\textbf{Student.} A Sternheimer $GW$ calculation for MgO on the 20 imaginary frequencies $\omega_j=j\times 2.5$ eV needs 20 linear solves per right-hand side. Why should one solve serve them all, and how could its residuals reveal a spectrum?

\textbf{Lecturer.} Fix the premises first. Take a real Hamiltonian $H$ with a gap, its real top valence state $\psi_v$ at $\Gamma$ with energy $\varepsilon_v$, and a real, frequency-independent perturbation $\delta V$. With $P_c$ the projector on the empty states, put $A=P_c(H-\varepsilon_v)P_c$ and $b=-P_c\,\delta V\psi_v$. On the empty subspace $A$ is symmetric and positive definite. We solve
\begin{equation}
(A+\sigma)\,x(\sigma)=b,\qquad \sigma=i\omega,
\end{equation}
with frequencies in energy units, zero starting vectors and no preconditioner. The solution at $-i\omega$ is the complex conjugate.

Let $r_k(\sigma)$ be the residual after $k$ iterations; quantities without an argument belong to $\sigma=0$. Our data are ratios of Euclidean norms, $\rho(\omega)=\|r_2\|/\|r_2(i\omega)\|$, made for this exercise and rounded to three decimals:

\begin{center}
\begin{tabular}{lcccc}
$j$ & 1 & 2 & 8 & 20\\
\hline
$\omega_j$ (eV) & 2.5 & 5.0 & 20.0 & 50.0\\
$\rho$ & 1.009 & 1.034 & 1.505 & 3.792
\end{tabular}
\end{center}

As a model, assume that the weight of $b$ over the eigenvalues $z$ of $A$ is a semicircle, $n(z)\propto\sqrt{(z-\Delta)(E-z)}$. Find the edges $\Delta$ and $E$, with errors.

\textbf{Student.} Those ratios compare different matrices. What do they share?

\textbf{Lecturer.} The Krylov space $K_k(A,b)=\mathrm{span}\{b,Ab,\dots,A^{k-1}b\}$. By the binomial theorem, $(A+\sigma)^l b$ is a combination of $b,\dots,A^l b$. Shifting back by $-\sigma$ gives the reverse inclusion, so over the complex numbers
\begin{equation}
K_k(A+\sigma,b)=K_k(A,b).
\end{equation}

\textbf{Student.} Equal spaces don't make equal residuals.

\textbf{Lecturer.} They make collinear ones. Conjugate gradients (CG) start from $r_0=p_0=b$ and run
\begin{equation}
\begin{gathered}
x_{k+1}=x_k+\alpha_kp_k,\quad r_{k+1}=r_k-\alpha_kAp_k,\quad p_{k+1}=r_{k+1}+\beta_kp_k,\\
\alpha_k=\frac{r_k^Tr_k}{p_k^TAp_k},\qquad \beta_k=\frac{r_{k+1}^Tr_{k+1}}{r_k^Tr_k}.
\end{gathered}
\label{cg}
\end{equation}
The conjugate orthogonal method (COCG) uses the same formulas with $A+\sigma$, keeping the transposes unconjugated. Both put the $k$th residual in $K_{k+1}$ and make it orthogonal to $K_k$ under the product $u^Tv$. While $r_k\neq0$, the real vectors $r_0,\dots,r_k$ form an orthogonal basis of $K_{k+1}$, which leaves one direction:
\begin{equation}
r_k(\sigma)=r_k/\pi_k(\sigma).
\label{col}
\end{equation}

\textbf{Student.} Finding $\pi_k$ could cost as much as solving.

\textbf{Lecturer.} Write $r_k=R_k(A)b$, with $R_k$ of degree $k$ and $R_k(0)=1$. The shifted residual polynomial $R_k(z)/\pi_k$ must equal one where $z+\sigma=0$, so $\pi_k=R_k(-\sigma)$. Inserting $p_k=r_k+\beta_{k-1}p_{k-1}$ and $Ap_{k-1}=(r_{k-1}-r_k)/\alpha_{k-1}$ into the residual update gives
\begin{equation}
r_{k+1}=(1-\alpha_kA)r_k+\frac{\alpha_k\beta_{k-1}}{\alpha_{k-1}}(r_k-r_{k-1}).
\end{equation}
Replace $A$ by $-\sigma$:
\begin{equation}
\pi_{k+1}=(1+\alpha_k\sigma)\pi_k+\frac{\alpha_k\beta_{k-1}}{\alpha_{k-1}}(\pi_k-\pi_{k-1}),
\end{equation}
with $\pi_0=1$ and $\pi_1=1+\alpha_0\sigma$. That is scalar arithmetic.

\textbf{Student.} I need solutions, though, and $\pi_k$ might vanish.

\textbf{Lecturer.} The leading coefficient of $R_k$ is $(-1)^k\alpha_0\cdots\alpha_{k-1}$. Comparing it with its shifted counterpart, and putting \eqref{col} into the definition of $\beta_k$, gives
\begin{equation}
\alpha_k(\sigma)=\alpha_k\frac{\pi_k}{\pi_{k+1}},\qquad
\beta_k(\sigma)=\beta_k\left(\frac{\pi_k}{\pi_{k+1}}\right)^2.
\end{equation}
The updates of $x(\sigma)$ and $p(\sigma)$ in \eqref{cg} then need no matrix: the single product $Ap_k$ per iteration serves all shifts. Moreover, the zeros of $R_k$ are the Ritz values $\theta_i$, the eigenvalues of $A$ projected on $K_k$. They are positive, so
\begin{equation}
|\pi_k(i\omega)|^2=\prod_{i=1}^k\left(1+\frac{\omega^2}{\theta_i^2}\right)\ge1.
\label{prod}
\end{equation}

\textbf{Student.} Then $\rho=|\pi_2|$, and the table holds two unknowns, $\theta_1<\theta_2$.

\textbf{Lecturer.} Yes, and \eqref{prod} makes a straight line in $\omega^2$:
\begin{equation}
\frac{\rho^2-1}{\omega^2}=S+Q\omega^2,\qquad
\theta_{1,2}^{-2}=\frac{S\pm\sqrt{S^2-4Q}}{2},
\label{line}
\end{equation}
where $S=\theta_1^{-2}+\theta_2^{-2}$ and $Q=(\theta_1\theta_2)^{-2}$. The line through the columns $j=8$ and $j=20$ yields $\theta_1=20.89$ eV and $\theta_2=46.87$ eV.

\textbf{Student.} Those aren't the edges.

\textbf{Lecturer.} Here the model enters. Orthogonal residuals mean that the $R_k$ are orthogonal polynomials for the weight $n$. For the normalised semicircle, with centre $m=(E+\Delta)/2$ and half-width $h=(E-\Delta)/2$, the Chebyshev polynomials of the second kind $U_k\big((m-z)/h\big)$ are orthonormal. Hence
\begin{equation}
R_k(z)=\frac{U_k\big((m-z)/h\big)}{U_k(m/h)},\qquad
\frac{\|r_k(\sigma)\|}{\|b\|}=\frac{1}{\big|U_k\big((m+\sigma)/h\big)\big|}.
\label{cheb}
\end{equation}
Since $U_2(y)=4y^2-1$, the Ritz values are $m\mp h/2$, and
\begin{equation}
\Delta=\frac{3\theta_1-\theta_2}{2}=7.91\ \mathrm{eV},\qquad
E=\frac{3\theta_2-\theta_1}{2}=59.86\ \mathrm{eV}.
\label{edges}
\end{equation}

\textbf{Student.} Your $\Delta$ is a difference of larger numbers. I distrust those decimals.

\textbf{Lecturer.} Then propagate the rounding, taking the frequencies as free of error. For two columns $\mu,\nu$, the logarithmic derivative of \eqref{prod} gives the relative errors
\begin{equation}
e_j\equiv\frac{\delta\rho_j}{\rho_j}=-\sum_{i=1}^2w_{ji}\frac{\delta\theta_i}{\theta_i},\qquad
w_{ji}=\frac{\omega_j^2}{\omega_j^2+\theta_i^2},\qquad j=\mu,\nu.
\end{equation}
By Cramer's rule,
\begin{equation}
\frac{\delta\theta_1}{\theta_1}=\frac{w_{\mu2}e_\nu-w_{\nu2}e_\mu}{D},\qquad
\frac{\delta\theta_2}{\theta_2}=\frac{w_{\nu1}e_\mu-w_{\mu1}e_\nu}{D},
\end{equation}
with the determinant
\begin{equation}
D=\frac{\omega_\mu^2\omega_\nu^2(\omega_\nu^2-\omega_\mu^2)(\theta_2^2-\theta_1^2)}{\prod_{i=1}^2(\omega_\mu^2+\theta_i^2)(\omega_\nu^2+\theta_i^2)}.
\end{equation}
For $\mu=8$ and $\nu=20$ we have $D=0.123$, and \eqref{edges} gives
\begin{equation}
\begin{aligned}
\delta\Delta&=(-297\,e_8+130\,e_{20})\ \mathrm{eV},\\
\delta E&=(530\,e_8-286\,e_{20})\ \mathrm{eV}.
\end{aligned}
\end{equation}
Rounding means $|\delta\rho_j|\le\eta=0.0005$. Adding magnitudes bounds the errors, to first order, by 0.12 eV for $\Delta$ and 0.21 eV for $E$. So a relative error of at most 0.033\% in the data becomes up to 1.5\% in $\Delta$.

\textbf{Student.} But $\Delta$ is the low edge. Surely the two lowest frequencies would do better.

\textbf{Lecturer.} When both frequencies are scaled towards zero, $D$ vanishes as their sixth power. For $\mu=1$ and $\nu=2$ it is $5.2 \times 10^{-6}$. The slope in \eqref{line} has the first-order error
\begin{equation}
|\delta Q|\le\frac{2\eta}{\omega_\nu^2-\omega_\mu^2}\left(\frac{\rho_\mu}{\omega_\mu^2}+\frac{\rho_\nu}{\omega_\nu^2}\right),
\end{equation}
which for that pair is 10.4 times the $Q$ we found. Indeed, those two columns give a slope of $-6.5$ times our $Q$, and a negative slope admits no pair of real Ritz values. Use them as a check instead: our fit predicts 1.0086 and 1.0341, which round to the tabulated ratios.

\textbf{Student.} So the table confirms the semicircle, and $\Delta$ is the gap?

\textbf{Lecturer.} That doesn't follow. The conditions $\int nR_2\,dz=\int nzR_2\,dz=0$ involve the moments of $n$ up to the third. Three lines at $m-h/\sqrt2$, $m$ and $m+h/\sqrt2$, with weights $1/4$, $1/2$ and $1/4$, share the semicircle's mean $m$, variance $h^2/4$ and vanishing third central moment. They produce the same table, yet their lowest line lies at 15.5 eV. Without assuming a shape, the Rayleigh--Ritz principle still places the lowest eigenvalue of $A$ at or below $\theta_1$. The value of $\Delta$ and its error bound belong to the model.

\textbf{Student.} What went into the data, then?

\textbf{Lecturer.} A semicircle with its lower edge set to 7.83 eV, the compiled band gap of MgO (Miglio 2020), and an assumed upper edge of 60 eV. The inversion misses them by 0.08 eV and 0.14 eV, both inside the bounds.

\textbf{Student.} And what does sharing the products save?

\textbf{Lecturer.} Demand $\|r_k(i\omega_j)\|/\|b\|\le 1 \times 10^{-6}$. With the inferred edges, \eqref{cheb} requires 18 iterations at $\omega_1$ and 9 at $\omega_{20}$. Twenty separate solves add up to 257 matrix-vector products. By \eqref{prod}, $|\pi_k|$ grows with $\omega$, so the lowest frequency decides when the shared run stops: it delivers all 20 solutions with 18 products.

The residuals fall almost exponentially with $k$, and the more steeply the higher the frequency. The curves show \eqref{cheb}, continued between integer $k$, at four of the frequencies $\omega_j$ for the semicircle with $\Delta=7.91$ eV and $E=59.86$ eV. By the time the curve for $\omega_1=2.5$ eV reaches the tolerance, the others are already below it.

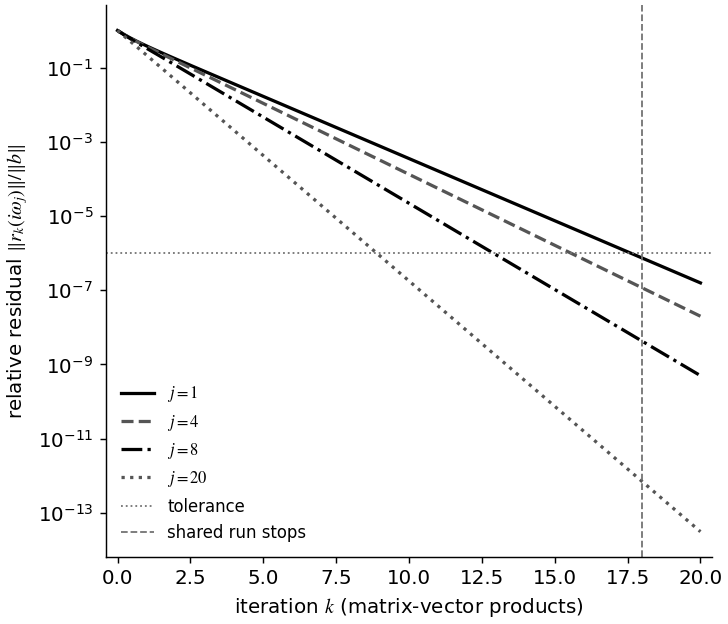

